A hydrogen atom sits in a fixed electric field $\mathbf F$ while a magnetic field $\mathbf B$ is turned up from zero. Three relative orientations were calculated, the set-ups in panel (a). The three spectra are in no particular order, so the angle $\theta$ between the fields has to be recovered from the curves.

The calculation diagonalizes a small relativistic model containing only the $1s_{1/2}$ and $2p_{3/2}$ states. Leaving out $2s_{1/2}$ and $2p_{1/2}$ makes the symmetry easy to follow, but the energies are not predictions for real hydrogen. The four curves are the levels that start from $2p_{3/2}$.

At $B=0$ they form two degenerate pairs. Let $m$ be the angular momentum along $\mathbf F$, in units of $\hbar$. The upper pair has $m=\pm\tfrac12$ and is pushed up by its electric coupling to $1s$. The lower pair has $m=\pm\tfrac32$, finds no partner in $1s$, and stays at zero.

**Which assignment of set-ups to spectra is right?**

- **A.** U: set-up 1; V: set-up 3; W: set-up 2
- **B.** U: set-up 2; V: set-up 1; W: set-up 3
- **C.** U: set-up 3; V: set-up 1; W: set-up 2
- **D.** U: set-up 3; V: set-up 2; W: set-up 1

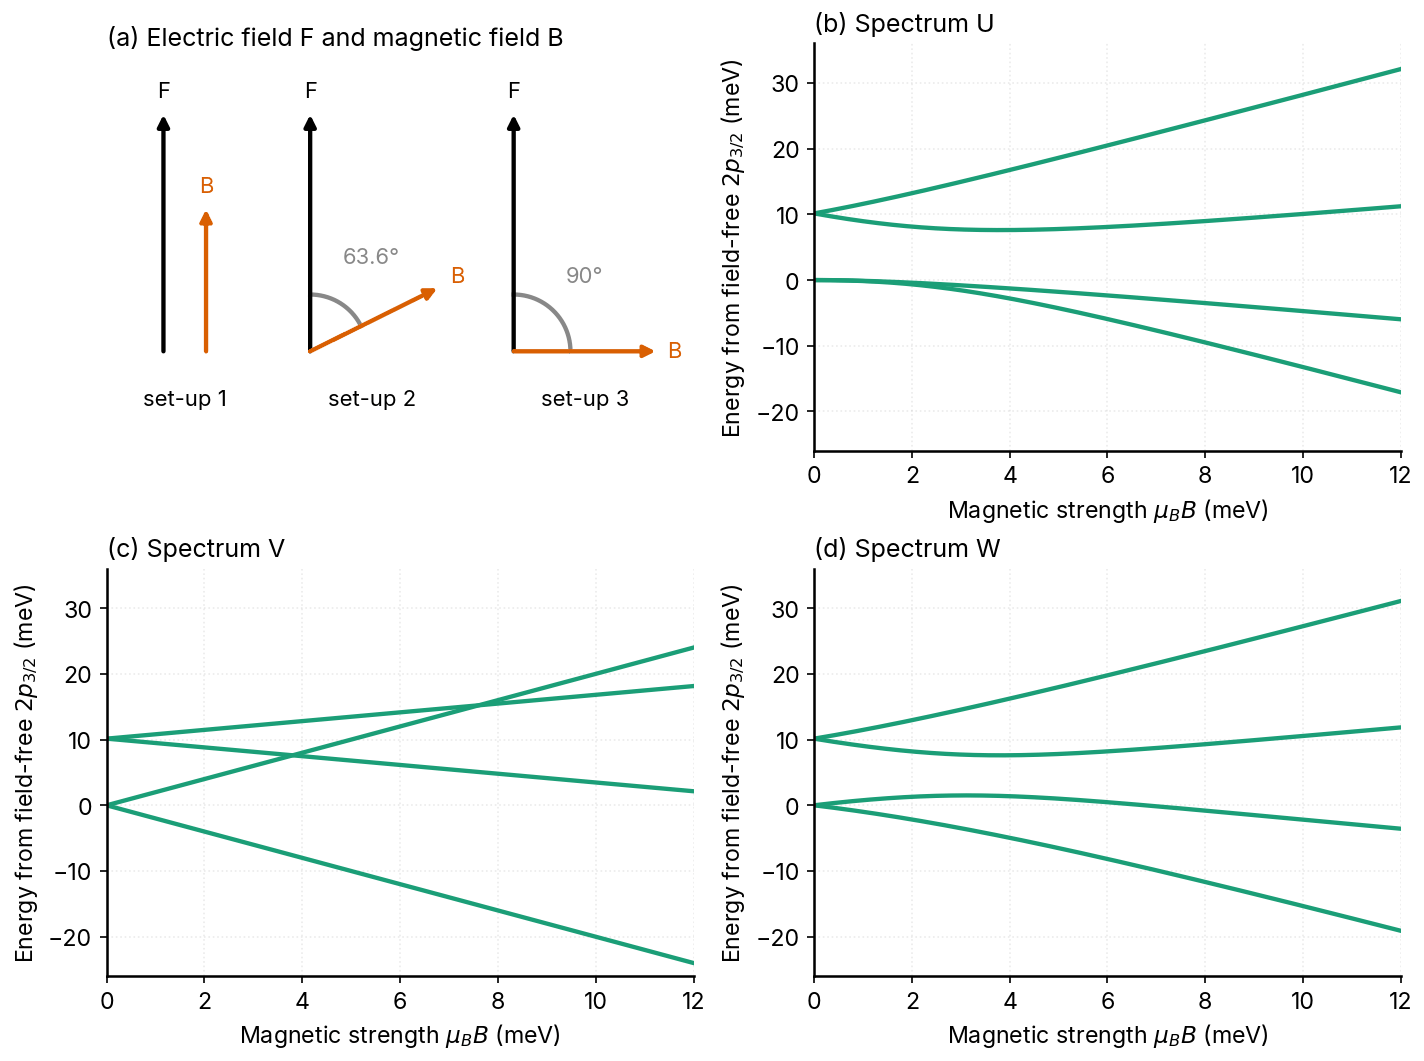

**Answer: C.**

Look at how the lower pair leaves zero at the left edge of each spectrum. A magnetic field across $\mathbf F$ changes $m$ by one unit at a time, but $+\tfrac32$ and $-\tfrac32$ are three units apart. To first order, this pair therefore responds only to the component of $\mathbf B$ along $\mathbf F$. With the Landé factor $\tfrac43$ of $2p_{3/2}$, its energies start as

$$E\approx\pm\tfrac43\cdot\tfrac32\,\mu_BB\cos\theta=\pm2\,\mu_BB\cos\theta .$$

The opening of the pair thus works as a protractor. At $\mu_BB=2$ meV the gap between the two lower curves should be about $8\cos\theta$ meV. Read that gap in W, divide by 8 meV and take the inverse cosine: the result lies within about five degrees of one of the angles in panel (a). The downward bending hardly disturbs the reading, because to second order it shifts both curves equally and drops out of their difference.

**Why the others fail**

- **A** exchanges the parallel and perpendicular cases. Parallel fields should open the lower pair at the full rate, yet in U both curves leave zero flat and almost together. They separate only once the field has linked $+\tfrac32$ to $-\tfrac32$ through the upper pair, a three-step process.
- **B** has V right but exchanges U and W. These two look much alike in their upper curves, so the lower pair must decide. In W it opens at once, one curve rising and the other falling, which a perpendicular field cannot do to first order.
- **D** has U right but exchanges V and W. When the fields are parallel, $m$ stays a good quantum number, so levels of different $m$ can pass through each other. V shows such crossings between practically straight lines. In W the second-lowest curve rises, turns and falls, which shows that states of different $m$ are mixing.

The upper pair has the opposite preference. Compare its initial opening in U and V: it is about twice as wide in U, where $\mathbf B$ is perpendicular to $\mathbf F$. For $m=\pm\tfrac12$ the two states are one unit apart, so a transverse field couples them directly, and for $j=\tfrac32$ this coupling is twice as strong as the longitudinal shift. The same magnetic field can therefore be nearly invisible to one pair and most effective on the other.

One ambiguity remains for any such spectrum: $\theta$ and $180^\circ-\theta$ give identical curves. Time reversal flips $\mathbf B$, leaves $\mathbf F$ alone and preserves the energies.